# Cluster flux through a chain of reversible growth steps

In a hot-wall reactor, vapour atoms can join into clusters and clusters can grow into particles. The derivation below gives the steady rate at which clusters reach a chosen size. It keeps the cluster size $n$ an integer throughout, so it needs neither a smooth free-energy curve nor a single maximum.

## 1. Premises and conventions

Consider a spatially uniform volume element of gas at fixed temperature $T$. A cluster of $n$ atoms is called an $n$-mer, and the single atom is the monomer, $n=1$. The number of $n$-mers per unit volume is $N_n$.

The premises are:

1. **One-unit growth.** Clusters change size by gaining or losing one monomer.
2. **Fixed reservoir.** A supply holds the monomer concentration at the constant value $N_1$.
3. **Absorbing size.** Every cluster that reaches size $M\ge 2$ is removed at once and does not return, so $N_M=0$.
4. **Constant positive rates.** At the fixed $T$ and $N_1$, the rates defined next are positive and do not change with time.

The forward rate $f_n$ is the number of steps $n\to n+1$ per unit time, divided by the number of $n$-mers. The backward rate $b_{n+1}$ is the number of steps $n+1\to n$ per unit time, divided by the number of $(n+1)$-mers. Both have the unit s⁻¹.

The pair of opposite steps between $n$ and $n+1$ is called link $n$. Its net flux, counted positive towards larger size, is

$$J_n=f_nN_n-b_{n+1}N_{n+1},\qquad n=1,\dots,M-1. \tag{1}$$

It is a number of net steps per unit volume and time.

An $n$-mer with $2\le n\le M-1$ is created by net flux through link $n-1$ and lost by net flux through link $n$. Hence

$$\frac{dN_n}{dt}=J_{n-1}-J_n,\qquad n=2,\dots,M-1. \tag{2}$$

The monomer has no equation of this kind, because the reservoir fixes $N_1$.

## 2. The constrained equilibrium

Now replace the absorbing end by a closed end: clusters of size $M$ stay in the gas, and may lose a monomer but may not grow. The monomer concentration keeps the same value $N_1$. Let $C_n$ be the steady concentrations of this closed chain, with $C_1=N_1$.

At the closed end, the concentration of $M$-mers changes at the rate $J_{M-1}$. A steady state therefore requires $J_{M-1}=0$. Equation (2) then gives $J_{M-2}=J_{M-1}=0$, and so on down the chain. Every link is balanced separately:

$$f_nC_n=b_{n+1}C_{n+1}. \tag{3}$$

Starting from $C_1=N_1$, this relation fixes all the other concentrations:

$$C_n=N_1\prod_{k=1}^{n-1}\frac{f_k}{b_{k+1}}. \tag{4}$$

All $C_n$ are positive because all the rates are positive. The word "constrained" refers to the two conditions imposed here: a fixed monomer concentration and a closed upper end.

The $C_n$ are reference values. They are not the concentrations in the chain with the absorbing end, which are still called $N_n$.

## 3. From link fluxes to a sum

Solve (3) for the backward rate, $b_{n+1}=f_nC_n/C_{n+1}$, and insert it in (1):

$$J_n=f_nN_n-f_nC_n\frac{N_{n+1}}{C_{n+1}}
=f_nC_n\left(\frac{N_n}{C_n}-\frac{N_{n+1}}{C_{n+1}}\right). \tag{5}$$

Define the population ratio $y_n$ and the link resistance $R_n$ by

$$y_n=\frac{N_n}{C_n},\qquad R_n=\frac{1}{f_nC_n}. \tag{6}$$

Equation (5) becomes

$$R_nJ_n=y_n-y_{n+1}. \tag{7}$$

The flux through a link is thus a difference of ratios divided by a resistance.

In the steady state the left side of (2) vanishes. This gives $J_{n-1}=J_n$ for every intermediate size, so all links carry one common flux $J$. Sum (7) over all links:

$$J\sum_{n=1}^{M-1}R_n=\sum_{n=1}^{M-1}(y_n-y_{n+1}). \tag{8}$$

On the right, each of $y_2,\dots,y_{M-1}$ appears once with each sign and cancels. What remains is $y_1-y_M$.

The two ends are known. The reservoir gives $y_1=N_1/C_1=1$, and the absorbing size gives $y_M=0/C_M=0$. Therefore

$$\boxed{J=\left[\sum_{n=1}^{M-1}\frac{1}{f_nC_n}\right]^{-1}} \tag{9}$$

This is the Becker–Döring series-resistance formula. The resistances add because the same flux passes through every link.

## 4. The cluster concentrations

Summing (7) from link $n$ to link $M-1$, instead of from link 1, gives

$$y_n=\frac{N_n}{C_n}=J\sum_{k=n}^{M-1}R_k
=\frac{\sum_{k=n}^{M-1}R_k}{\sum_{k=1}^{M-1}R_k}. \tag{10}$$

So $y_n$ is the fraction of the total resistance that still lies between size $n$ and the absorbing end. It falls from 1 to 0 as $n$ rises from 1 to $M$.

Conversely, the concentrations in (10) satisfy both end conditions, and by (7) they give the same flux in every link. A steady state therefore exists. It is unique, because the steps from (7) to (10) leave no free constant.

## 5. The chain relaxes to this state

Let $x_n$ be the deviation of the actual concentration from its steady value in (10), and set $u_n=x_n/C_n$. Both end concentrations are fixed, so $u_1=u_M=0$.

The rate equations are linear. The deviations therefore obey

$$\frac{dx_n}{dt}=j_{n-1}-j_n,\qquad j_n=f_nC_n(u_n-u_{n+1}).$$

Consider the non-negative quantity

$$L=\frac12\sum_{n=2}^{M-1}\frac{x_n^2}{C_n}.$$

Its time derivative is

$$\frac{dL}{dt}=\sum_{n=2}^{M-1}u_n(j_{n-1}-j_n).$$

In the first part of the sum, shift the index by one. The terms needed to extend both parts to the range $1,\dots,M-1$ are zero because $u_1=u_M=0$. The result is

$$\frac{dL}{dt}=-\sum_{n=1}^{M-1}j_n(u_n-u_{n+1})
=-\sum_{n=1}^{M-1}f_nC_n(u_n-u_{n+1})^2. \tag{11}$$

The right side is zero only if all $u_n$ are equal, and the end values then make them all zero. For any other deviation it is negative.

For a finite chain, the sum in (11) is a positive definite quadratic form in the deviations. It is therefore at least $\kappa L$ for some constant $\kappa>0$, and $L$ decays at least as fast as $e^{-\kappa t}$. The steady flux (9) is reached from any initial cluster concentrations.

## 6. What the formula implies

**No barrier is required.** The derivation used positive rates and a finite sum. The products $f_nC_n$ may have several minima, or none between the ends.

As an example, let all forward rates equal $f$ and all backward rates equal $b$, with $b\ne f$. Equation (4) gives $C_n=N_1(f/b)^{n-1}$, and the resistances form a geometric series:

$$J=\frac{fN_1}{\sum_{k=0}^{M-2}(b/f)^k}=\frac{(f-b)N_1}{1-(b/f)^{M-1}}. \tag{12}$$

If $f>b$, the flux tends to $(f-b)N_1$ as $M\to\infty$. If $f<b$, it tends to zero.

**The absorbing size.** Suppose that the rates are defined for every $n$. Raising $M$ adds positive terms to the sum in (9), so $J$ decreases. If the infinite series of resistances converges, $J$ tends to a positive limit that no longer depends on $M$. If the series diverges, $J$ tends to zero.

**A bound from one link.** The total resistance is at least as large as any single $R_n$. Hence $J\le f_nC_n$ for every $n$.

**Sensitivity to the monomer concentration.** Suppose that $f_n=k_nN_1$, where neither $k_n$ nor $b_n$ depends on $N_1$. Each factor in (4) is then proportional to $N_1$, so $C_n\propto N_1^n$ and $R_n\propto N_1^{-(n+1)}$. Differentiating $\ln J=-\ln\sum_n R_n$ at fixed $T$ and $M$ gives

$$\frac{d\ln J}{d\ln N_1}=\frac{\sum_{n=1}^{M-1}(n+1)R_n}{\sum_{n=1}^{M-1}R_n}. \tag{13}$$

The local reaction order of particle formation is the resistance-weighted mean of $n+1$.

**Demand on the reservoir.** Link 1 consumes two monomers per net step, and each of the remaining $M-2$ links consumes one. Holding $N_1$ fixed against the steady flux thus takes $MJ$ monomers per unit volume and time. This equals the number of atoms carried away in the clusters of size $M$.

## 7. Illustration: germanium vapour clusters

Take a model germanium vapour at 1100 K in a hot-wall reactor, with atomic mass $m=$ 72.63 amu and absorbing size $M=$ 30. The assumed monomer concentration is $N_1=$ 10¹¹ cm⁻³, and the assumed saturation ratio is $S=$ 1000. Here $S=N_1/N_s$, where $N_s$ is the saturation concentration at the same temperature.

### Forward rates

Treat an $n$-mer as a sphere of radius $r_1n^{1/3}$, with an assumed monomer radius $r_1=$ 0.18 nm. Assume also that every collision with a monomer leads to attachment. The collision cross-section is then $\pi r_1^2(1+n^{1/3})^2$.

The reduced mass of a monomer and an $n$-mer is $\mu_n=mn/(n+1)$. For Maxwellian velocities, the mean relative speed is $\sqrt{8k_BT/(\pi\mu_n)}$. The product of cross-section, speed and monomer concentration gives

$$f_n=f_0g_n,\qquad f_0=\pi r_1^2N_1\sqrt{\frac{8k_BT}{\pi m}},\qquad
g_n=s_n(1+n^{1/3})^2\sqrt{\frac{n+1}{n}}. \tag{14}$$

For $n\ge2$, $s_n=1$. For $n=1$ the partners are identical. With many monomers in the volume element, there are $N_1^2/2$ distinct pairs per unit volume for each unit of volume available to a partner, in place of $N_1^2$. Since $f_1$ counts dimer-forming events per monomer, $s_1=1/2$.

The inputs give $f_0=$ 5.76 s⁻¹.

### Constrained equilibrium concentrations

Write $C_n=N_1e^{-w_n}$ and adopt the model

$$w_n=\frac{E_s}{k_BT}\left(n^{2/3}-1\right)-(n-1)\ln S+\frac{E_p}{k_BT}\,\frac{1+(-1)^n}{2}. \tag{15}$$

The assumed surface energy parameter is $E_s=$ 1.9 eV. The assumed parameter $E_p=$ 0.1 eV raises the free energy of clusters with an even number of atoms. Equation (15) gives $w_1=0$, as $C_1=N_1$ requires. Since $S\propto N_1$ at fixed $T$, it also gives $C_n\propto N_1^n$, as (13) requires.

### The sum

Inserting (14) and (15) in (9) yields

$$J=\frac{f_0N_1}{\Sigma},\qquad \Sigma=\sum_{n=1}^{M-1}\frac{e^{w_n}}{g_n}. \tag{16}$$

The fraction of the total resistance in link $n$ is $e^{w_n}/(g_n\Sigma)$. The first twelve sizes give:

| $n$ | $w_n$ | fraction of resistance | $N_n/C_n$ |
|---:|---:|---:|---:|
| 1 | 0 | 2.66 × 10⁻⁶ | 1 |
| 2 | 5.92 | 4.49 × 10⁻⁴ | 1.00 |
| 3 | 7.83 | 0.00276 | 1.00 |
| 4 | 10.8 | 0.0491 | 0.997 |
| 5 | 10.9 | 0.0525 | 0.948 |
| 6 | 12.7 | 0.276 | 0.895 |
| 7 | 11.9 | 0.117 | 0.620 |
| 8 | 12.8 | 0.295 | 0.503 |
| 9 | 11.4 | 0.0686 | 0.207 |
| 10 | 11.9 | 0.104 | 0.139 |
| 11 | 10.0 | 0.0156 | 0.0348 |
| 12 | 10.1 | 0.0161 | 0.0192 |

The free energy has a local minimum at $n=7$, between higher values at $n=6$ and $n=8$. The resistance of link 7 is likewise smaller than that of either neighbour. The sum handles this uneven sequence without any smoothing.

With $\Sigma=$ 1.33 × 10⁵, the steady flux is

**$J=$ 4.34 × 10⁶ cm⁻³ s⁻¹.**

Solving the steady balances (2) directly as linear equations for $N_2,\dots,N_{M-1}$, and evaluating $J=f_{M-1}N_{M-1}$, gives 4.34 × 10⁶ cm⁻³ s⁻¹.

Keeping link 8 alone would give $f_8C_8$, which is 3.39 times the full result. The other links therefore belong in the calculation.

The steady flux $J$ is plotted against the saturation ratio $S$, together with the single-link bounds $f_nC_n$ for $n=6$, 8 and 10. The temperature is fixed at 1100 K, the absorbing size at $M=$ 30 and the saturation concentration at $N_s=$ 1.00 × 10⁸ cm⁻³, so $N_1=SN_s$ rises along the axis. The full result lies below all three bounds, and the lowest of them passes from link 10 to link 8 and then to link 6 as $S$ increases.

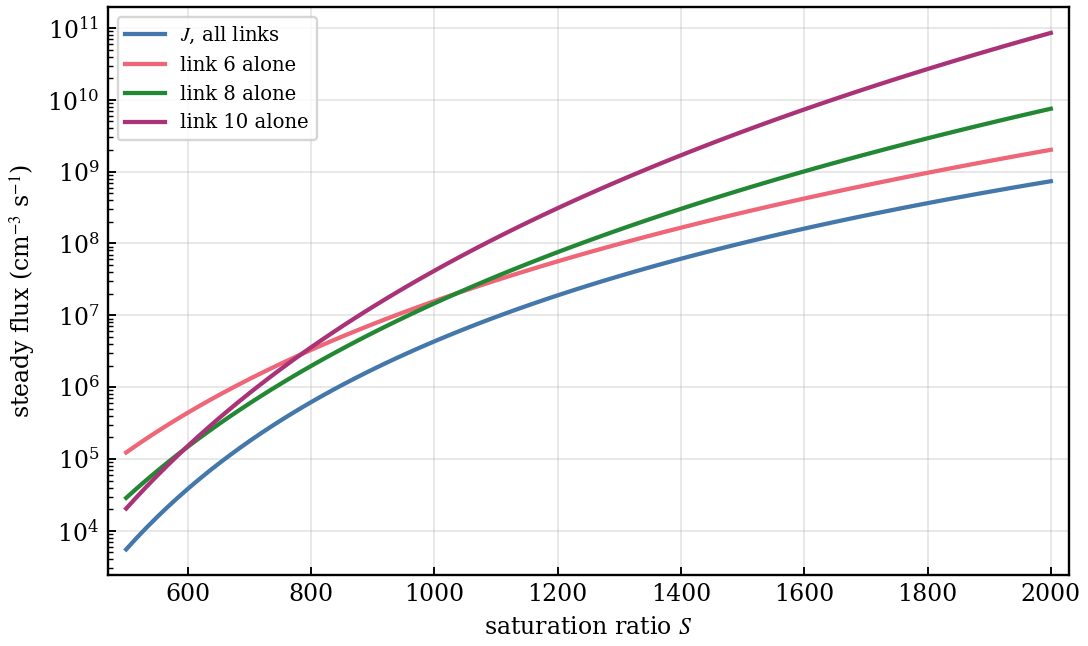

Doubling the absorbing size changes $\Sigma$ by a relative amount below 10⁻⁹. The flux in this model is thus insensitive to that doubling.

Equation (13) gives a local reaction order of 8.37. To first order, a 1 % rise in monomer concentration at fixed temperature raises the particle flux by 8.37 %.

The reservoir must supply $MJ=$ 1.30 × 10⁸ monomers cm⁻³ s⁻¹ to replace those carried away in clusters. Per second, this is a fraction 0.00130 of the monomer concentration. These values belong to the model vapour defined by the assumed parameters.